\section*{Comments on the stability limit of a rotating cylindrical zone}

\paragraph{The statement.}
A weightless cylinder of melt, radius $R$ and length $L$, hangs between two coaxial solid rods of the same radius. Rods and melt turn about the common axis as one body at angular velocity $\Omega$. With melt density $\rho$, surface tension $\gamma$ and
\begin{equation}
W=\frac{\rho\Omega^2R^3}{\gamma},
\label{W}
\end{equation}
the cylinder is stable if
\begin{equation}
L<\min\left(\frac{2\pi R}{\sqrt{1+W}},\;\frac{\pi R}{\sqrt{W}}\right)
\label{result}
\end{equation}
and unstable if $L$ exceeds this minimum. The first length belongs to an axisymmetric mode, the second to a sideways mode. The second is the smaller one when $W>1/3$.

\paragraph{The premises.}
Gravity is zero. The melt is incompressible and Newtonian, with uniform $\rho$ and $\gamma$. The surrounding gas has uniform pressure and exerts no shear. The end faces are flat, neither melt nor freeze, and are held at the angular velocity $\Omega$. The free surface stays attached to their circular edges. ``Stable'' means that the cylinder is a strict minimum of the energy defined next, among shapes of equal volume that differ from it by small displacements and small slopes. ``Unstable'' means that some arbitrarily small displacement lowers this energy.

\paragraph{On ``energy'': which one, and where the Coriolis force went.}
Work in the frame that turns with the rods. The centrifugal force per volume, $\rho\Omega^2 r$ directed outward, has the potential energy density $-\rho\Omega^2r^2/2$. The energy of a shape is therefore
\begin{equation}
E=\gamma A-\frac{\rho\Omega^2}{2}\int r^2\,dV ,
\label{E}
\end{equation}
where $A$ is the area of the free surface. The Coriolis force is perpendicular to the velocity and does no work. The end faces are at rest in this frame, so by the no-slip condition they do no work either. The gas pressure does no net work because the volume is constant. If $K$ is the kinetic energy of the motion relative to the rotating frame and $D\ge 0$ the viscous dissipation rate, then
\begin{equation}
\frac{d}{dt}(K+E)=-D .
\label{balance}
\end{equation}
The rods may exchange angular momentum with the melt, so $\Omega$ is fixed and angular momentum is not.

\paragraph{On ``area'': the integrand.}
Describe the surface by $r(\theta,z)$ with $0\le z\le L$. Its tangent vectors are $r_\theta\mathbf e_r+r\mathbf e_\theta$ and $r_z\mathbf e_r+\mathbf e_z$, with subscripts on $r$ denoting derivatives. The squared area of the parallelogram they span is
\begin{equation}
(r_\theta^2+r^2)(r_z^2+1)-r_\theta^2r_z^2=r^2+r_\theta^2+r^2r_z^2 .
\end{equation}
In the centrifugal term the radial integral is $\int_0^r r'^3dr'=r^4/4$. Hence
\begin{equation}
E=\int_0^L\!\!dz\int_0^{2\pi}\!\!d\theta\left[\gamma\sqrt{r^2+r_\theta^2+r^2r_z^2}-\frac{\rho\Omega^2}{8}r^4\right].
\label{Er}
\end{equation}

\paragraph{On ``equal volume'': a variable that makes the constraint linear.}
The volume is $\int\!\!\int (r^2/2)\,d\theta\,dz$, which is quadratic in $r$. Measure the displacement by $u$, and lengths along the axis by $x$, where
\begin{equation}
r^2=R^2(1+2u),\qquad z=Rx,\qquad \Lambda=\frac{L}{R}.
\label{u}
\end{equation}
To first order, $Ru$ is the radial displacement. Equal volume and attached edges now read
\begin{equation}
\int_0^\Lambda\!\!dx\int_0^{2\pi}\!\!d\theta\;u=0,\qquad u(\theta,0)=u(\theta,\Lambda)=0 .
\label{constraints}
\end{equation}
Both conditions are linear in $u$, without approximation. No Lagrange multiplier is needed.

\paragraph{On ``second variation'': the expansion.}
Differentiating (\ref{u}) gives $rr_\theta=R^2u_\theta$ and $rr_z=Ru_x$. Substitution in (\ref{Er}), with $\rho\Omega^2R^5=\gamma R^2W$, yields
\begin{equation}
\frac{E}{\gamma R^2}=\int_0^\Lambda\!\!dx\int_0^{2\pi}\!\!d\theta\left[\sqrt{1+2u+\frac{u_\theta^2}{1+2u}+u_x^2}-\frac W8(1+2u)^2\right].
\label{Eu}
\end{equation}
For small $u$, $u_\theta$ and $u_x$ the square root is
\begin{equation}
1+u+\tfrac12\left(u_\theta^2+u_x^2-u^2\right)+\text{third order}.
\end{equation}
The centrifugal term is $-\frac W8(1+4u+4u^2)$. By (\ref{constraints}) every term linear in $u$ integrates to zero, which shows that the cylinder is an equilibrium for each $W$. Subtracting the energy of the cylinder leaves, to second order,
\begin{equation}
\Delta E=\frac{\gamma R^2}{2}\int_0^\Lambda\!\!dx\int_0^{2\pi}\!\!d\theta\left[u_\theta^2+u_x^2-(1+W)u^2\right].
\label{Q}
\end{equation}

\paragraph{On the term $-u^2$: why a stretched surface can lose area.}
Write instead $r=R(1+\eta)$. The area integrand, divided by $R^2$ and taken per $d\theta\,dx$, is then $1+\eta+\frac12(\eta_\theta^2+\eta_x^2)$ to second order, with no negative quadratic term. The volume condition is
\begin{equation}
\int\!\!\int\left(\eta+\tfrac12\eta^2\right)d\theta\,dx=0 ,
\end{equation}
so the linear term may not be dropped: its integral equals that of $-\eta^2/2$. This supplies the missing capillary term. In the centrifugal part, $(1+\eta)^4$ contributes $4\eta+6\eta^2$, whose integral equals that of $(-2+6)\eta^2=4\eta^2$. Multiplication by $-W/8$ gives $-W\eta^2/2$. Since $u$ and $\eta$ agree to first order, (\ref{Q}) is recovered. The capillary instability of the cylinder thus enters through the conservation of volume: a neck and a bulge of equal volume change have unequal radial displacements.

\paragraph{On ``modes'': sorting by angle.}
Expand the displacement as
\begin{equation}
u=A_0(x)+\sum_{m\ge1}\left[A_m(x)\cos m\theta+B_m(x)\sin m\theta\right].
\end{equation}
Orthogonality of the angular functions splits (\ref{Q}) into a sum:
\begin{eqnarray}
\Delta E&=&\pi\gamma R^2\int_0^\Lambda\left[A_0'^2-(1+W)A_0^2\right]dx\nonumber\\
&&+\frac{\pi\gamma R^2}{2}\sum_{m\ge1}\int_0^\Lambda\left[A_m'^2+B_m'^2+(m^2-1-W)(A_m^2+B_m^2)\right]dx .
\label{split}
\end{eqnarray}
Each amplitude vanishes at $x=0$ and $x=\Lambda$. The volume condition becomes $\int_0^\Lambda A_0\,dx=0$ and places no restriction on $m\ge1$, whose angular averages are zero. This difference produces the different factors $2\pi$ and $\pi$ in (\ref{result}).

\paragraph{On the factor $2\pi$: the axisymmetric mode.}
The half wave $\sin(\pi x/\Lambda)$ fits between the edges but has a nonzero mean, so it is excluded. To find the lowest admissible value of $\int A_0'^2dx/\int A_0^2dx$, use that $A_0$ has equal values at both ends. It therefore extends to a continuous function of period $\Lambda$, with Fourier series
\begin{equation}
A_0=\sum_n c_n e^{2\pi inx/\Lambda},\qquad c_0=0 ,
\end{equation}
the last equality being the volume condition. Parseval's theorem, applied to $A_0'$ and to $A_0$, gives
\begin{equation}
\int_0^\Lambda A_0'^2dx=\Lambda\sum_{n\ne0}\left(\frac{2\pi n}{\Lambda}\right)^2|c_n|^2\ge\left(\frac{2\pi}{\Lambda}\right)^2\int_0^\Lambda A_0^2dx .
\label{wirtinger}
\end{equation}
Equality requires $c_n=0$ for $|n|>1$, and the vanishing end values then select $A_0\propto\sin(2\pi x/\Lambda)$. This function satisfies all conditions, so the bound is attained. One half of the zone swells and the other half thins. The axisymmetric part of $\Delta E$ is positive for every nonzero $A_0$ precisely when
\begin{equation}
\frac{4\pi^2}{\Lambda^2}>1+W .
\label{axi}
\end{equation}

\paragraph{On the factor $\pi$: the sideways mode.}
For $m\ge1$ the amplitudes are restricted by their end values alone. Expansion in the complete set $\sin(n\pi x/\Lambda)$, $n\ge1$, and Parseval's theorem give
\begin{equation}
\int_0^\Lambda A_m'^2dx\ge\frac{\pi^2}{\Lambda^2}\int_0^\Lambda A_m^2dx ,
\label{half}
\end{equation}
with equality for the half wave; the same holds for $B_m$. The part with index $m$ is positive for every nonzero amplitude precisely when $m^2+\pi^2/\Lambda^2>1+W$. The left side increases with $m$, so $m=1$ is the most restrictive case and implies all higher ones. For $m=1$ the cost of angular variation, $m^2=1$, cancels the capillary gain. What remains is
\begin{equation}
\frac{\pi^2}{\Lambda^2}>W .
\label{side}
\end{equation}
At $W=0$ this holds for every length: without rotation there is no sideways instability under the premises.

\paragraph{On ``stable if'': the neglected third-order terms.}
Conditions (\ref{axi}) and (\ref{side}) together say that $\kappa>1+W$, where
\begin{equation}
\kappa=\min\left(\frac{4\pi^2}{\Lambda^2},\;1+\frac{\pi^2}{\Lambda^2}\right).
\end{equation}
Let $G=\int\!\!\int(u_\theta^2+u_x^2)\,d\theta\,dx$ and $N=\int\!\!\int u^2\,d\theta\,dx$. The bounds (\ref{wirtinger}) and (\ref{half}) give $G\ge\kappa N$, hence
\begin{equation}
G-(1+W)N\ge\left(1-\frac{1+W}{\kappa}\right)G .
\end{equation}
If $|u|$, $|u_\theta|$ and $|u_x|$ are all below a small number $\epsilon$, the terms beyond second order in (\ref{Eu}) are bounded by a constant times $\epsilon(G+N)$, and so by a constant times $\epsilon G$. For small enough $\epsilon$ they cannot reverse the sign, and the cylinder is a strict minimum. If one of the two inequalities is reversed, the corresponding sine mode has negative $\Delta E$, and at small amplitude its quadratic term again outweighs the rest. Solving (\ref{axi}) and (\ref{side}) for $L=R\Lambda$ gives (\ref{result}). At equality the quadratic form vanishes for one mode, and second order does not decide.

\paragraph{On ``unstable'': what rotation cannot rescue.}
Take a shape with $\Delta E<0$ and release it at rest in the rotating frame. By (\ref{balance}), $K+\Delta E$ never rises above its negative starting value. Since $K\ge0$, $\Delta E$ stays at or below that value too. The cylinder has $\Delta E=0$, so the melt cannot settle back to it, however small the initial displacement was. The Coriolis force and the viscosity affect the motion, but neither appears in the limit (\ref{result}).

\paragraph{On ``sideways'': the shape and a check by a string.}
Let $u=\cos\theta\,d(z)/R$. To first order $r=R+d\cos\theta$, a circle whose centre is shifted by $d(z)$. Each cross-section stays round and the axis bows. Inserted in (\ref{Q}), this shape has the energy
\begin{equation}
\Delta E=\frac12\int_0^L\left[\pi\gamma R\left(\frac{dd}{dz}\right)^2-\pi\rho R^2\Omega^2d^2\right]dz .
\label{string}
\end{equation}
This is the energy, in the rotating frame, of a string with tension $\pi\gamma R$ and mass per length $\pi\rho R^2$. The half wave $d\propto\sin(\pi z/L)$ makes it zero at
\begin{equation}
L=\frac{\pi}{\Omega}\sqrt{\frac{\gamma}{\rho R}}=\frac{\pi R}{\sqrt W},
\label{Lside}
\end{equation}
in agreement with (\ref{side}).

\paragraph{On $W=1/3$: the change of mode and the longest zone.}
Both lengths in (\ref{result}) are positive, so their squares may be compared:
\begin{equation}
\frac{\pi^2R^2}{W}<\frac{4\pi^2R^2}{1+W}\quad\Longleftrightarrow\quad 1+W<4W\quad\Longleftrightarrow\quad W>\frac13 .
\end{equation}
At $W=1/3$ both lengths equal $\sqrt3\,\pi R$. Now hold $\Omega$, $\rho$ and $\gamma$ fixed and vary $R$, so that $W\propto R^3$. The square of the axisymmetric limit is proportional to $R^2/(1+W)$, and
\begin{equation}
\frac{d}{d\ln R}\ln\frac{R^2}{1+W}=2-\frac{3W}{1+W}=\frac{2-W}{1+W},
\end{equation}
which is positive for $W<2$, hence throughout $W\le1/3$. Beyond $W=1/3$ the sideways limit (\ref{Lside}) applies and falls as $R^{-1/2}$. At given rotation the permitted length is therefore greatest at
\begin{equation}
R_*=\left(\frac{\gamma}{3\rho\Omega^2}\right)^{1/3},\qquad L_*=\sqrt3\,\pi R_* .
\label{best}
\end{equation}

\paragraph{A germanium zone in microgravity.}
Take a model germanium zone with gravity set to zero, both rods turning in the same sense at 100 rpm, and radius $R=10$ mm. The melt has an assumed density of 5500 kg/m$^3$ and an assumed surface tension of 0.6 N/m; the lengths below are results of this model. The angular velocity is $\Omega=10.5$ s$^{-1}$, and (\ref{W}) gives $W=1.01$, above $1/3$. The two limits are
\begin{equation}
\frac{2\pi R}{\sqrt{1+W}}=44.4\ \mathrm{mm},\qquad
\frac{\pi R}{\sqrt W}=31.3\ \mathrm{mm}.
\end{equation}
The sideways mode sets the limit, so the zone must be shorter than 31.3 mm. Without rotation the limit would be $2\pi R=62.8$ mm. A zone 35 mm long satisfies the axisymmetric condition and violates the sideways one: it is unstable to bowing. At the same rotation rate, (\ref{best}) gives the greatest permitted length, $L_*=37.7$ mm, at the radius $R_*=6.92$ mm.

The limiting length $L$ for each mode is plotted against the radius $R$, with the rotation rate held at 100 rpm, the density at 5500 kg/m$^3$ and the surface tension at 0.6 N/m. Stable zones lie below both curves, and the longest of them is found where the curves cross, at $R_*$. The marked zone, 35 mm long with a radius of 10 mm, lies above the sideways limit but below the axisymmetric one.

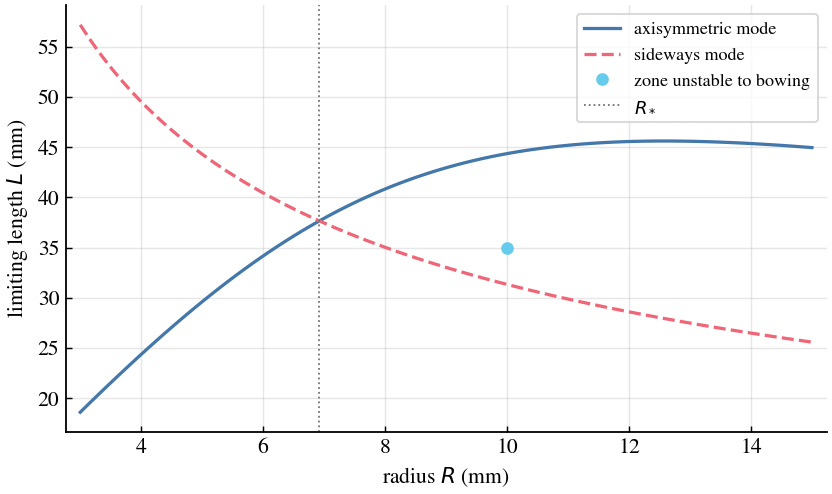

